\section*{A two-sided energy bound for convex density functionals}

\paragraph{At ``the ground-state energy'': which minimum is meant.}
Hartree atomic units are used. A periodic cell of volume $\Omega$ holds $N$ electrons, and $\mathbf G$ runs over its reciprocal lattice, with $G=|\mathbf G|$. For real periodic functions $a$ and $b$ the Fourier coefficients and the scalar product are
\begin{equation}
a(\mathbf G)=\frac1\Omega\int_\Omega a(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r}\,\mathrm d^3r,\qquad
\langle a,b\rangle=\int_\Omega ab\,\mathrm d^3r=\Omega\sum_{\mathbf G}a(\mathbf G)^*\,b(\mathbf G).
\end{equation}
The derivation rests on three premises.

(P1) A finite orthonormal basis of more than $N$ smooth spin orbitals $\phi_p$ is fixed. A state is a Hermitian matrix $D$ in this basis with eigenvalues in $[0,1]$ and $\operatorname{Tr}D=N$, so fractional occupations are admitted. The set $\mathcal D$ of states is closed, bounded and convex. The density $n_D=\sum_{\mathrm{spin}}\sum_{pq}D_{pq}\phi_p\phi_q^*$ is linear in $D$.

(P2) The Kohn--Sham energy at zero temperature and its minimum are
\begin{equation}
E_{\mathrm{KS}}[D]=\operatorname{Tr}(hD)+F[n_D],\qquad E_0=\min_{D\in\mathcal D}E_{\mathrm{KS}}[D].
\end{equation}
The Hermitian matrix $h$ does not depend on $D$, and $F=E_{\mathrm{Hxc}}$ collects the Hartree term and any exchange-correlation term. $F$ is continuous on a convex set of functions that integrate to $N$, which contains every $n_D$ and every input density. At each $n$ of this set it has a potential $v[n]$: the derivative of $F[n+t(n'-n)]$ at $t=0^+$ is $\langle v[n],n'-n\rangle$. The minimum $E_0$ exists because a continuous function is minimised over a compact set.

(P3) $F$ is convex: for $0\le t\le1$,
\begin{equation}\label{eq:convex}
F[n+t(n'-n)]\le(1-t)F[n]+tF[n'].
\end{equation}

\paragraph{At ``fill the lowest levels'': this step is a minimisation.}
An input $n_{\mathrm{in}}$ defines the matrix $H=h+v[n_{\mathrm{in}}]$, with eigenvalues $\varepsilon_i$ in ascending order and orthonormal eigenvectors $\psi_i$. Choose a Fermi level $\mu$ and occupations with $f_i=1$ below $\mu$, $f_i=0$ above $\mu$, $0\le f_i\le1$ at $\mu$, and $\sum_if_i=N$. The output state, the output density and the residual are
\begin{equation}
D_{\mathrm{out}}=\sum_if_i\,|\psi_i\rangle\langle\psi_i|,\qquad
n_{\mathrm{out}}=n_{D_{\mathrm{out}}},\qquad R=n_{\mathrm{out}}-n_{\mathrm{in}}.
\end{equation}
The assignment $n_{\mathrm{in}}\mapsto n_{\mathrm{out}}$ is the self-consistent-field (SCF) map.

In the eigenbasis of $H$ any state $D$ has diagonal elements $D_{ii}\in[0,1]$ that add up to $N$. Since $\sum_i(D_{ii}-f_i)=0$, the energies may be counted from $\mu$:
\begin{equation}\label{eq:aufbau}
\operatorname{Tr}(HD)-\sum_if_i\varepsilon_i=\sum_i(D_{ii}-f_i)(\varepsilon_i-\mu)\ge0 .
\end{equation}
Below $\mu$ neither factor of a term is positive, above $\mu$ neither is negative, and at $\mu$ the term vanishes. Hence $D_{\mathrm{out}}$ minimises $\operatorname{Tr}(HD)$ over $\mathcal D$, and the eigenvalue sum is the value of that minimum.

\paragraph{At ``subtract the double counting'': a tangent replaces $F$.}
Replace $F$ in the energy by its tangent at a density $n$:
\begin{equation}
\Lambda[D;n]=\operatorname{Tr}(hD)+F[n]+\langle v[n],n_D-n\rangle .
\end{equation}
Because $\langle v,n_D\rangle=\operatorname{Tr}(vD)$, the part of $\Lambda[D;n_{\mathrm{in}}]$ that depends on $D$ is $\operatorname{Tr}(HD)$. By \eqref{eq:aufbau} its minimum lies at $D_{\mathrm{out}}$ and equals
\begin{equation}\label{eq:harris}
E_{\mathrm{HF}}[n_{\mathrm{in}}]=\min_{D\in\mathcal D}\Lambda[D;n_{\mathrm{in}}]
=\sum_if_i\varepsilon_i+F[n_{\mathrm{in}}]-\langle v[n_{\mathrm{in}}],n_{\mathrm{in}}\rangle .
\end{equation}
This is the Harris--Foulkes functional, for which the subscript HF stands. Its last two terms, the double-counting correction, are the intercept of the tangent. A constant added to $v$ shifts the eigenvalue sum and $\langle v,n_{\mathrm{in}}\rangle$ by the same amount and drops out.

What the tangent misses is the remainder
\begin{equation}
B(n',n)=F[n']-F[n]-\langle v[n],n'-n\rangle ,
\end{equation}
and the definitions give, for every state $D$ and every density $n$,
\begin{equation}\label{eq:split}
E_{\mathrm{KS}}[D]=\Lambda[D;n]+B(n_D,n).
\end{equation}
Setting $D=D_{\mathrm{out}}$ and $n=n_{\mathrm{in}}$ yields
\begin{equation}\label{eq:gap}
E_{\mathrm{KS}}[D_{\mathrm{out}}]-E_{\mathrm{HF}}[n_{\mathrm{in}}]=B(n_{\mathrm{out}},n_{\mathrm{in}}).
\end{equation}
Premise (P3) has not been used so far.

\paragraph{At ``for any input'': where convexity enters.}
Subtract $F[n]$ from both sides of \eqref{eq:convex} and divide by $t>0$:
\begin{equation}
\frac{F[n+t(n'-n)]-F[n]}{t}\le F[n']-F[n].
\end{equation}
As $t\to0^+$ the left side tends to $\langle v[n],n'-n\rangle$, so $B(n',n)\ge0$. With \eqref{eq:split} and \eqref{eq:harris}, every state then obeys
\begin{equation}
E_{\mathrm{KS}}[D]\ge\Lambda[D;n_{\mathrm{in}}]\ge E_{\mathrm{HF}}[n_{\mathrm{in}}].
\end{equation}
The right end does not depend on $D$, so it also lies at or below the minimum $E_0$ of the left end. On the other side, $D_{\mathrm{out}}$ belongs to $\mathcal D$, so its energy cannot lie below $E_0$. Together,
\begin{equation}\label{eq:bracket}
\boxed{\,E_{\mathrm{HF}}[n_{\mathrm{in}}]\le E_0\le E_{\mathrm{KS}}[D_{\mathrm{out}}]\,}
\end{equation}
The lower bound uses (P3), and the upper bound does not. No step requires $n_{\mathrm{in}}$ to be close to self-consistency or to be the density of a state. Since $E_0$ is the same for all inputs, the largest lower bound and the smallest upper bound of an SCF run may be combined, whether or not the run converges.

\paragraph{At ``guaranteed'': what the guarantee covers.}
Enlarging the basis enlarges $\mathcal D$ and cannot raise $E_0$. The upper bound therefore carries over to any larger basis, whereas the lower bound is established for the basis in which $H$ was diagonalised.

Suppose that an eigensolver returns a state $D'\in\mathcal D$ for which $\operatorname{Tr}(HD')$ exceeds its minimum by $\eta>0$. Then $E_{\mathrm{KS}}[D']$ is still an upper bound. The number obtained in place of \eqref{eq:harris} is $\Lambda[D';n_{\mathrm{in}}]=E_{\mathrm{HF}}[n_{\mathrm{in}}]+\eta$, and it becomes a guaranteed lower bound once an upper bound on $\eta$ is subtracted.

\paragraph{At ``duality gap'': why the lower bound reaches $E_0$.}
Let $D_*$ be a minimiser, $n_*$ its density and $H_*=h+v[n_*]$. For any state $D$ the segment $D_*+t(D-D_*)$, $0\le t\le1$, stays in $\mathcal D$; this is the step that needs the fractional occupations of (P1). The energy cannot decrease along the segment at $t=0$, so its derivative there satisfies
\begin{equation}
\operatorname{Tr}\bigl[H_*(D-D_*)\bigr]\ge0 .
\end{equation}
Thus $D_*$ minimises $\Lambda[D;n_*]$, and $E_{\mathrm{HF}}[n_*]=\Lambda[D_*;n_*]=E_0$. Moreover, \eqref{eq:split} with $B\ge0$ and $B(n,n)=0$ shows that $E_{\mathrm{KS}}[D]=\max_n\Lambda[D;n]$. Therefore
\begin{equation}
\max_nE_{\mathrm{HF}}[n]=\max_n\min_D\Lambda[D;n]=\min_D\max_n\Lambda[D;n]=E_0 .
\end{equation}
Maximising $E_{\mathrm{HF}}$ is the problem dual to minimising $E_{\mathrm{KS}}$, and the width \eqref{eq:gap} is the duality gap of the pair $(D_{\mathrm{out}},n_{\mathrm{in}})$.

At $n_{\mathrm{in}}=n_*$ the state $D_*$ gives equality in \eqref{eq:aufbau}, so its diagonal elements are 1 below $\mu$ and 0 above $\mu$. A Hermitian matrix with spectrum in $[0,1]$ that has a diagonal element 0 or 1 has the corresponding basis vector as an eigenvector. Hence $D_*$ and $D_{\mathrm{out}}$ agree outside the eigenspace at $\mu$. If $\varepsilon_N<\varepsilon_{N+1}$, they coincide and the bracket closes. If a degenerate level at $\mu$ is partly filled, the bracket closes for the filling that $D_*$ prescribes, and another filling leaves the width $B(n_{\mathrm{out}},n_*)$.

\paragraph{At ``the self-energy of the residual'': the Hartree model.}
In the reduced Hartree--Fock model, $F$ is the electrostatic energy, with no exchange or correlation. Let $n_+$ be a fixed, square-integrable positive background of total charge $N$. Define
\begin{equation}\label{eq:hartree}
\|a\|_C^2=\Omega\sum_{\mathbf G\ne0}\frac{4\pi|a(\mathbf G)|^2}{G^2},\qquad
F[n]=\tfrac12\|n-n_+\|_C^2 .
\end{equation}
Any real, square-integrable $n$ that integrates to $N$ is an allowed input, whatever its sign. Expanding the square for a change $a$ of zero mean gives
\begin{equation}\label{eq:expand}
F[n+a]=F[n]+\langle v[n],a\rangle+\tfrac12\|a\|_C^2,\qquad
v[n](\mathbf G)=\frac{4\pi\,[n(\mathbf G)-n_+(\mathbf G)]}{G^2},
\end{equation}
with the convention $v[n](0)=0$. By the same expansion the right side of \eqref{eq:convex} exceeds the left side by $\tfrac12t(1-t)\|n'-n\|_C^2\ge0$, which proves (P3). Equation \eqref{eq:expand} also identifies the remainder as $B(n',n)=\tfrac12\|n'-n\|_C^2$, so \eqref{eq:gap} becomes
\begin{equation}\label{eq:coulomb}
\boxed{\,E_{\mathrm{KS}}[D_{\mathrm{out}}]-E_{\mathrm{HF}}[n_{\mathrm{in}}]
=\frac\Omega2\sum_{\mathbf G\ne0}\frac{4\pi|R(\mathbf G)|^2}{G^2}\,}
\end{equation}
The expansion \eqref{eq:expand} terminates, so this is an identity for a residual of any size. Input and output hold the same charge, so $R$ has zero mean, and the gap is positive for every nonzero residual. The sum counts $\mathbf G$ and $-\mathbf G$ separately: a residual $A\cos(\mathbf G\cdot\mathbf r)$ has two coefficients $A/2$ and gives the gap $\pi\Omega A^2/G^2$.

The remainder $B$ is linear in $F$. A further convex term in $F$ therefore preserves \eqref{eq:bracket} and adds its own non-negative remainder to the right side of \eqref{eq:coulomb}. For a general convex model the gap is \eqref{eq:gap}; the Coulomb form belongs to the functional \eqref{eq:hartree}.

\paragraph{At ``small residual'': the density is bounded too.}
In the Hartree model, apply \eqref{eq:split} first to the pair $(D_*,n_{\mathrm{in}})$ and then to the pair $(D_{\mathrm{out}},n_*)$. Bounding $\Lambda$ from below by \eqref{eq:harris} each time, and using $E_{\mathrm{HF}}[n_*]=E_0$, gives
\begin{align}
E_0-E_{\mathrm{HF}}[n_{\mathrm{in}}]&\ge\tfrac12\|n_{\mathrm{in}}-n_*\|_C^2,\\
E_{\mathrm{KS}}[D_{\mathrm{out}}]-E_0&\ge\tfrac12\|n_{\mathrm{out}}-n_*\|_C^2 .
\end{align}
The left sides add up to the gap \eqref{eq:coulomb}, so
\begin{equation}
\|n_{\mathrm{in}}-n_*\|_C^2+\|n_{\mathrm{out}}-n_*\|_C^2\le\|R\|_C^2 .
\end{equation}
In the Coulomb norm, neither density is farther from $n_*$ than the length of the residual. Setting $R=0$ shows that every fixed point of the SCF map equals the ground-state density.

\paragraph{At ``stationary'': the sign of the second order.}
Now drop (P3). Assume instead that, near the input considered, $F$ is a smooth functional of the density and $n_{\mathrm{out}}$ a smooth functional of the potential. Write $K=\delta v/\delta n$ for the kernel and $\chi_0=\delta n_{\mathrm{out}}/\delta v$ for the response at fixed $N$. By the Hellmann--Feynman theorem the derivative of the eigenvalue sum with respect to $v$ is $n_{\mathrm{out}}$. Both $K$ and $\chi_0$ are thus second derivatives and are symmetric. By \eqref{eq:aufbau} the eigenvalue sum is a minimum of affine functions of $v$, hence concave, so $\chi_0$ is negative semidefinite.

In the variation of \eqref{eq:harris} the two terms $\pm\langle v,\mathrm dn_{\mathrm{in}}\rangle$ cancel, which leaves
\begin{equation}\label{eq:gradient}
\mathrm dE_{\mathrm{HF}}=\langle n_{\mathrm{out}},\mathrm dv\rangle-\langle n_{\mathrm{in}},\mathrm dv\rangle
=\langle R,K\,\mathrm dn_{\mathrm{in}}\rangle .
\end{equation}
In the Hartree model $K=4\pi/G^2$. A mixing step $\alpha\,w(G)R(\mathbf G)$ with $\alpha>0$ and a bounded weight $w>0$ then changes $E_{\mathrm{HF}}$ at first order by $\alpha\Omega\sum_{\mathbf G\ne0}4\pi w|R|^2/G^2$. For $R\ne0$ a sufficiently short step of this kind raises the lower bound.

For general $F$, let $n_*$ now denote a fixed point, at which both functionals take the same value $E_*$, and evaluate $K$ and $\chi_0$ there. Along $n_{\mathrm{in}}=n_*+t\delta$ the residual is $t(\chi_0K-1)\delta$ to first order. Integrating \eqref{eq:gradient} from $t=0$ to $t=1$ gives
\begin{equation}\label{eq:second}
E_{\mathrm{HF}}[n_*+\delta]-E_*=-\tfrac12\langle\delta,(K-K\chi_0K)\,\delta\rangle+O(\delta^3).
\end{equation}
Adding the gap \eqref{eq:gap}, which is $\tfrac12\langle R,KR\rangle$ to this order, gives
\begin{equation}
E_{\mathrm{KS}}[D_{\mathrm{out}}]-E_*=\tfrac12\langle\delta,(K\chi_0K\chi_0K-K\chi_0K)\,\delta\rangle+O(\delta^3).
\end{equation}
The operator $-K\chi_0K$ is positive semidefinite for either sign of $K$. If $K$ is positive semidefinite as well, the first quadratic form is non-positive and the second non-negative, in agreement with \eqref{eq:bracket}. An upward curvature of $E_{\mathrm{HF}}$ therefore requires a direction in which the total kernel is negative.

\paragraph{At ``saddle'': what exchange changes.}
Add to the Hartree energy the local Dirac exchange energy
\begin{equation}
E_x[n]=-\frac34\Bigl(\frac3\pi\Bigr)^{1/3}\int_\Omega n^{4/3}\,\mathrm d^3r ,
\end{equation}
which is concave on positive densities. Take the spin-unpolarised electron gas on a uniform background, in the limit of infinite volume and complete basis. The uniform density $\bar n=3/(4\pi r_s^3)$ is a fixed point, with Fermi wave number $k_F=(3\pi^2\bar n)^{1/3}$. The second derivative of the exchange energy density is $-\tfrac13(3/\pi)^{1/3}\bar n^{-2/3}=-\pi/k_F^2$. Both $K$ and $\chi_0$ are diagonal in $\mathbf G$, and $\chi_0$ is the static Lindhard function:
\begin{equation}
K=\frac{4\pi}{G^2}-\frac{\pi}{k_F^2},\qquad
\chi_0=-\frac{k_F}{\pi^2}\left[\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|\right],\qquad x=\frac{G}{2k_F}.
\end{equation}
For $\delta=A\cos(\mathbf G\cdot\mathbf r)$ one has $\langle\delta,\delta\rangle=\Omega A^2/2$, and \eqref{eq:second} reads, to second order in $A$,
\begin{equation}
\frac{E_{\mathrm{HF}}-E_*}{\Omega}=-\frac{A^2}{4}\,K\,\bigl(1+K|\chi_0|\bigr).
\end{equation}
For $G<2k_F$ the kernel is positive and $E_{\mathrm{HF}}$ curves downward. For $G>2k_F$ the kernel lies between $-\pi/k_F^2$ and 0. The logarithmic term is then negative, so $|\chi_0|<k_F/(2\pi^2)$ and
\begin{equation}
1+K|\chi_0|>1-\frac1{2\pi k_F}.
\end{equation}
The right side is positive for $r_s<2\pi(9\pi/4)^{1/3}\approx12.1$. Under this sufficient condition $E_{\mathrm{HF}}$ curves upward for every $G>2k_F$, and the fixed point is a saddle. A weak ripple of such a wave number gives $E_{\mathrm{HF}}>E_*\ge E_0$, so the lower bound is lost, while the upper bound remains. The saddle comes from the sign change of the total kernel at $2k_F$: a concave term that left the whole of $F$ convex would leave \eqref{eq:bracket} intact.

\paragraph{At ``for example'': a Hartree jellium slab with $r_s=4$.}
Return to the functional \eqref{eq:hartree}, with $h$ the kinetic energy. The background has the density $\bar n$ for $|z|<d/2$ and vanishes in the rest of a period $L$. The model has an assumed thickness $d=12$ bohr, an assumed period $L=24$ bohr, and an assumed basis of the plane waves $e^{iG_lz}/\sqrt L$ with $G_l=2\pi l/L$ and $|l|\le5$. Motion in the plane is free, with a continuous wave vector $\mathbf k$, and states are taken diagonal in $\mathbf k$ and equal for both spins.

All energies are counted per unit area. Thus $\Omega$ becomes $L$, $N$ becomes $\sigma=\bar nd$, and traces include $2\int\mathrm d^2k/(2\pi)^2$. Inequality \eqref{eq:aufbau} holds term by term under this integral, so \eqref{eq:bracket} and \eqref{eq:coulomb} carry over, with $E_0$ the infimum of the energy. The background and the Hamiltonian are
\begin{equation}
n_+(G_m)=\bar n\,\frac{\sin(\pi md/L)}{\pi m}\quad(m\ne0),\qquad
H_{ll'}=\tfrac12G_l^2\,\delta_{ll'}+v[n_{\mathrm{in}}](G_{l-l'}).
\end{equation}
Let $\varepsilon_j$ and $c_{jl}$ be the eigenvalues and normalised eigenvectors of $H$. Subband $j$ is filled over the disc $k^2/2\le\mu-\varepsilon_j$. Integration over the disc gives $\sigma_j=\max(\mu-\varepsilon_j,0)/\pi$ electrons per area, with in-plane kinetic energy $\pi\sigma_j^2/2$, and $\sum_j\sigma_j=\sigma$ fixes $\mu$. Hence
\begin{align}
n_{\mathrm{out}}(G_m)&=\frac1L\sum_j\sigma_j\sum_lc_{j,l+m}\,c_{jl}^*,\\
E_{\mathrm{HF}}&=\sum_j\Bigl(\sigma_j\varepsilon_j+\frac\pi2\sigma_j^2\Bigr)+F[n_{\mathrm{in}}]-\langle v[n_{\mathrm{in}}],n_{\mathrm{in}}\rangle,\label{eq:slablow}\\
E_{\mathrm{KS}}&=\sum_j\Bigl(\frac{\sigma_j}2\sum_lG_l^2|c_{jl}|^2+\frac\pi2\sigma_j^2\Bigr)+F[n_{\mathrm{out}}].\label{eq:slabup}
\end{align}
Outputs contain harmonics with $|m|\le10$, and the inputs are given the same range. The higher harmonics of the background then add one constant to $F$ in both energies. For $d=L/2$ the even harmonics vanish, and the full background sum is
\begin{equation}
\tfrac12\|n_+\|_C^2=\frac{\bar n^2L^3}{\pi^3}\sum_{m=1,3,5,\dots}\frac1{m^4}=\frac{\pi\bar n^2L^3}{96}.
\end{equation}
The constant is this value less the terms with $|m|\le10$, and it is included below.

The first input is the background truncated to $|m|\le10$. At $z=d/2+L/20$ it takes the negative value $-0.0912\,\bar n$, so it is not the density of any state. Its potential has no matrix elements in the basis, and its output is uniform. Later inputs follow from the Kerker step
\begin{equation}
n_{\mathrm{in}}(G_m)\leftarrow n_{\mathrm{in}}(G_m)+\alpha\,\frac{G_m^2}{G_m^2+\kappa^2}\,R(G_m),
\end{equation}
with the assumed values $\alpha=0.8$ and $\kappa=0.5\ \mathrm{bohr}^{-1}$. The table lists energies per electron in millihartree. The two bounds come from \eqref{eq:slablow} and \eqref{eq:slabup}, and the last column is evaluated separately from the residual by the sum in \eqref{eq:coulomb}.

\begin{center}
\begin{tabular}{crrrr}
\hline
step & $E_{\mathrm{HF}}/\sigma$ & $E_{\mathrm{KS}}/\sigma$ & difference & $\|R\|_C^2/(2\sigma)$\\
\hline
0 & $43.522705$ & $184.125053$ & $140.602348$ & $140.602348$\\
1 & $63.141531$ & $67.442998$ & $4.301467$ & $4.301467$\\
2 & $64.035118$ & $64.151686$ & $0.116568$ & $0.116568$\\
3 & $64.080305$ & $64.096457$ & $0.016152$ & $0.016152$\\
4 & $64.083702$ & $64.084560$ & $0.000858$ & $0.000858$\\
\hline
\end{tabular}
\end{center}

The last two columns agree at every step, including step 0, where the gap exceeds the lower bound itself. Every Harris--Foulkes value lies below every Kohn--Sham value, also across different steps. Taking the largest lower bound and the smallest upper bound and rounding outward, five diagonalisations confine the ground-state energy per electron of this model, in this basis, to
\begin{equation}
64.0837\ \text{millihartree}\le\frac{E_0}{\sigma}\le64.0846\ \text{millihartree}.
\end{equation}

The mixing parameter $\alpha$ of the first Kerker step generates a family of inputs, and the figure shows both bounds along this family for the same slab, with $r_s=4$ and $\kappa=0.5\ \mathrm{bohr}^{-1}$. Whether the step is too short or too long, $E_{\mathrm{HF}}/\sigma$ stays below and $E_{\mathrm{KS}}/\sigma$ above $E_0/\sigma\approx64.08$ millihartree, as \eqref{eq:bracket} requires. The vertical distance between the curves is the self-energy of the residual per electron, $\|R\|_C^2/(2\sigma)$.

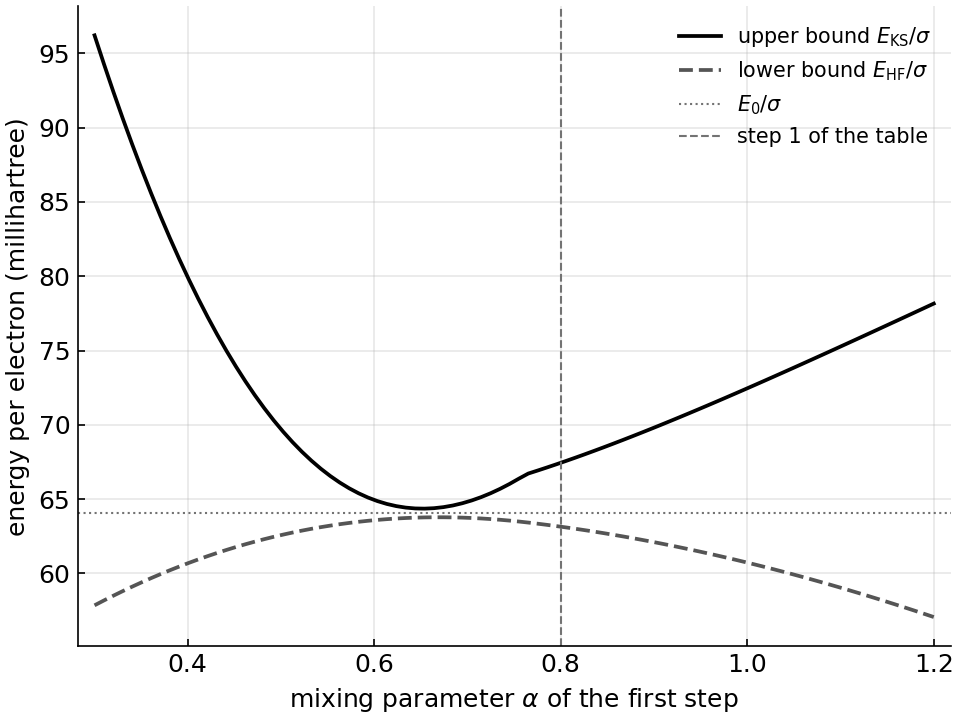

